# Local response in the two-dimensional plasmon and its gated acoustic limit

## Statement

An electron sheet of density $n$ and effective mass $m$ lies in a medium of relative permittivity $\varepsilon$, at distance $d$ from a perfectly conducting gate. If the sheet responds locally, its plasmon of wave number $q>0$ has the frequency

$$\omega_0^2=\frac{ne^2q}{\varepsilon_0\varepsilon m\,(1+\coth qd)} .$$

Without a gate ($qd\to\infty$) this becomes $\omega_0^2=ne^2q/(2\varepsilon_0\varepsilon m)$. For $qd\ll1$ it becomes the acoustic law $\omega_0=s_0q$ with $s_0^2=ne^2d/(\varepsilon_0\varepsilon m)$.

**The assumption examined** is locality: the conductivity $\sigma$ is taken to be independent of $q$. When it is dropped, the first correction is

$$\omega^2=\omega_0^2+\tfrac34v_F^2q^2=\omega_0^2(1+\delta),\qquad \delta=\tfrac38\,a_B\,q\,(1+\coth qd),$$

where $v_F$ is the Fermi velocity and $a_B=4\pi\varepsilon_0\varepsilon\hbar^2/(me^2)$ is the effective Bohr radius. The two limits differ:

- without a gate, $\delta=\tfrac34a_Bq$, which vanishes as $q\to0$;
- in the acoustic limit, $\delta=3a_B/(8d)$, which does not depend on $q$.

A long wavelength therefore does not restore locality under a gate. The sound speed itself changes, to first order in $\delta$ to $s^2=s_0^2+\tfrac34v_F^2$.

**Premises kept throughout:** a sheet of zero thickness, electrostatic fields, one parabolic isotropic band with twofold spin degeneracy, zero temperature, no collisions, and the classical kinetic equation with $q\ll k_F$, where $k_F$ is the Fermi wave number. Fields vary as $e^{i(qx-\omega t)}$, and the electron charge is $-e$.

## Where the assumption enters

Let the sheet lie at $z=0$ and the gate at $z=d$. The potential is $\phi\,e^{qz}$ below the sheet and $\phi\,\sinh[q(d-z)]/\sinh(qd)$ between sheet and gate. The jump of the normal displacement equals the sheet charge $\rho$:

$$\varepsilon_0\varepsilon q(1+\coth qd)\,\phi=\rho .$$

Continuity gives $\rho=qj/\omega$, and the current is $j=\sigma E=-iq\sigma\phi$. Hence

$$1+\frac{i\sigma q}{\varepsilon_0\varepsilon\,\omega\,(1+\coth qd)}=0 .$$

Nothing has been said about $\sigma$ so far. Inserting the local form $\sigma=ine^2/(m\omega)$ gives $\omega_0$. This insertion is the step to be examined.

## Derivation of the correction

**Nonlocal conductivity.** Let $f_0$ be the equilibrium velocity distribution, normalised to $n$, and $U=-e\phi$ the potential energy. The linearised collisionless kinetic equation gives

$$f_1=-\frac{qU}{m}\,\frac{\partial f_0/\partial v_x}{\omega-qv_x}.$$

Integrating over velocity, by parts in $v_x$, yields the density change

$$n_1=\frac{nq^2U}{m}\left\langle\frac{1}{(\omega-qv_x)^2}\right\rangle ,$$

where the brackets denote the average over $f_0$. With $\rho=-en_1$, the conductivity is

$$\sigma(q,\omega)=\frac{ine^2\omega}{m}\left\langle\frac{1}{(\omega-qv_x)^2}\right\rangle .$$

The local form results from replacing $\omega-qv_x$ by $\omega$. Locality thus neglects the Doppler shift $qv_x$ seen by a moving electron.

**First correction.** The dispersion relation is now

$$1=\omega_0^2\left\langle\frac{1}{(\omega-qv_x)^2}\right\rangle .$$

For $\omega\gg qv_F$ the average is expanded in $qv_x/\omega$. The linear term vanishes because $\langle v_x\rangle=0$. The filled Fermi disk has $\langle v_x^2\rangle=v_F^2/4$, so

$$\omega^2=\omega_0^2\left(1+\frac{3q^2v_F^2}{4\omega^2}+\dots\right).$$

Replacing $\omega^2$ by $\omega_0^2$ inside the correction gives $\omega^2=\omega_0^2+\tfrac34v_F^2q^2$.

With $v_F=\hbar k_F/m$ and $k_F^2=2\pi n$, the ratio $\delta=3q^2v_F^2/(4\omega_0^2)$ takes the form given in the statement. The density cancels, because $v_F^2$ and $\omega_0^2$ are both proportional to $n$.

**Remainder.** Write $a=qv_F$ and take $\omega>a$. The divergence theorem turns the average over the disk into an integral over its edge:

$$\left\langle\frac{1}{(\omega-qv_x)^2}\right\rangle=\frac{1}{\pi a}\int_0^{2\pi}\frac{\cos\theta\,d\theta}{\omega-a\cos\theta}=\frac{2}{a^2}\left(\frac{\omega}{\sqrt{\omega^2-a^2}}-1\right).$$

With $\beta=2\omega_0^2/a^2=3/(2\delta)$, the dispersion relation becomes $\omega/\sqrt{\omega^2-a^2}=1+1/\beta$. Squaring and solving gives

$$\omega^2=a^2\frac{(1+\beta)^2}{1+2\beta}=\omega_0^2\left[1+\delta+\frac{\delta^2}{9+3\delta}\right].$$

The last term is everything that the first correction leaves out under the stated premises.

## Size in an AlGaN–GaN channel

Consider a channel with $n=$ 10¹³ cm$^{-2}$, a gate distance of 20 nm and a plasmon wavelength $2\pi/q$ of 2 µm. The effective mass is assumed to be 0.2 electron masses. The permittivity is the compiled static value for GaN parallel to the $c$ axis at 300 K, 10.4 (Ioffe Institute). The model assumes that this value holds in all directions, in the barrier as well, at the plasmon frequency and at zero temperature.

These inputs give $a_B=$ 2.75 nm and $v_F=$ 4.59 × 10⁵ m/s. The wave number satisfies $q/k_F=$ 0.00396 and $qd=$ 0.0628. The finite $qd$ is kept in $\omega_0$, so the shifts below come from nonlocality alone.

| Quantity | Gated | No gate |
|---|---|---|
| Local frequency $\omega_0/2\pi$ (THz) | 0.8479 | 2.467 |
| Doppler ratio $qv_F/\omega_0$ | 0.271 | 0.0930 |
| First correction $\delta$ to $\omega^2$ (%) | 5.49 | 0.648 |
| Remainder $\delta^2/(9+3\delta)$ (%) | 0.0329 | 4.66 × 10⁻⁴ |
| Corrected frequency $\omega/2\pi$ (THz) | 0.8710 | 2.475 |

The corrected frequencies include the remainder. Relative to $\omega_0$, the gated frequency rises by 2.72 % and the ungated one by 0.324 %. At fixed $q$ the gate lowers $\omega_0$ but leaves $qv_F$ unchanged. The Doppler ratio grows, and $\delta$ is larger by the factor $(1+\coth qd)/2=$ 8.47.

In the limit $q\to0$ under the same gate, the first correction $\delta$ to $\omega^2$ tends to $3a_B/(8d)=$ 5.16 %. To first order in $\delta$, the squared sound speed gains this fraction, and the speed goes from $s_0=$ 1.75 × 10⁶ m/s to 1.79 × 10⁶ m/s. In this model the first correction $\delta$ to the squared speed reaches one tenth at a gate distance of $d=$ 10.3 nm, whatever the electron density, provided the premises hold.

With a gate the first correction $\delta$ levels off towards small $q$, whereas without one it keeps falling in proportion to $q$. The plot shows $\delta$ against $q$ for gate distances of 20 nm and 100 nm and for no gate, with $a_B$ fixed at 2.75 nm. The more distant gate gives the lower plateau, and towards large $q$ both gated curves approach the ungated one.

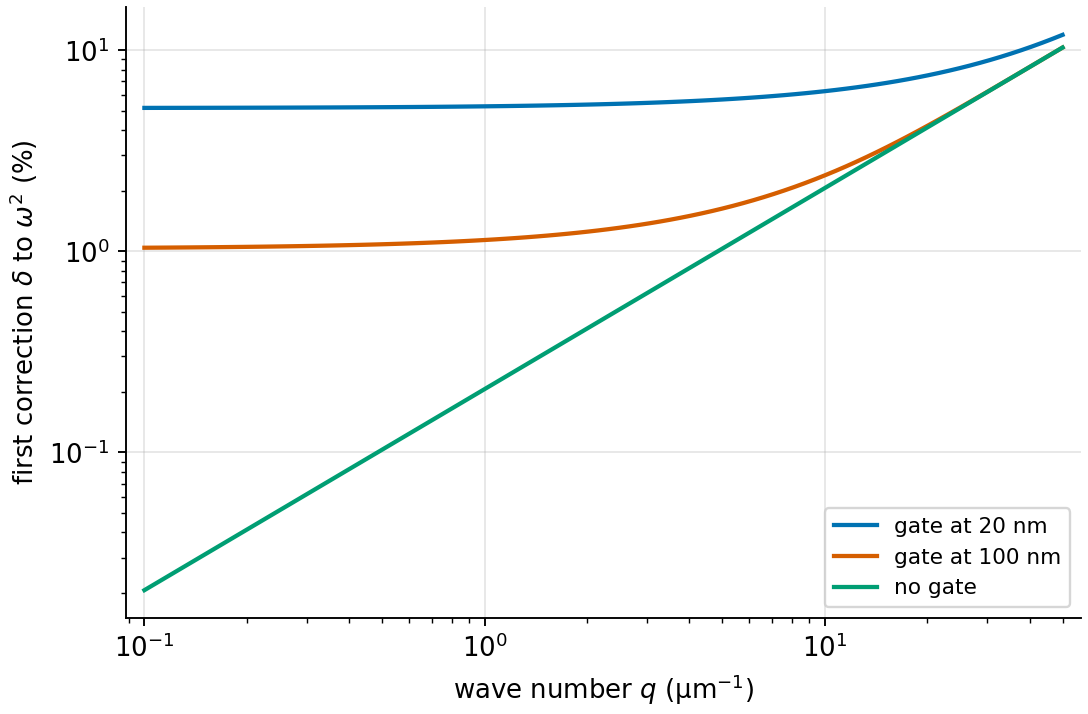

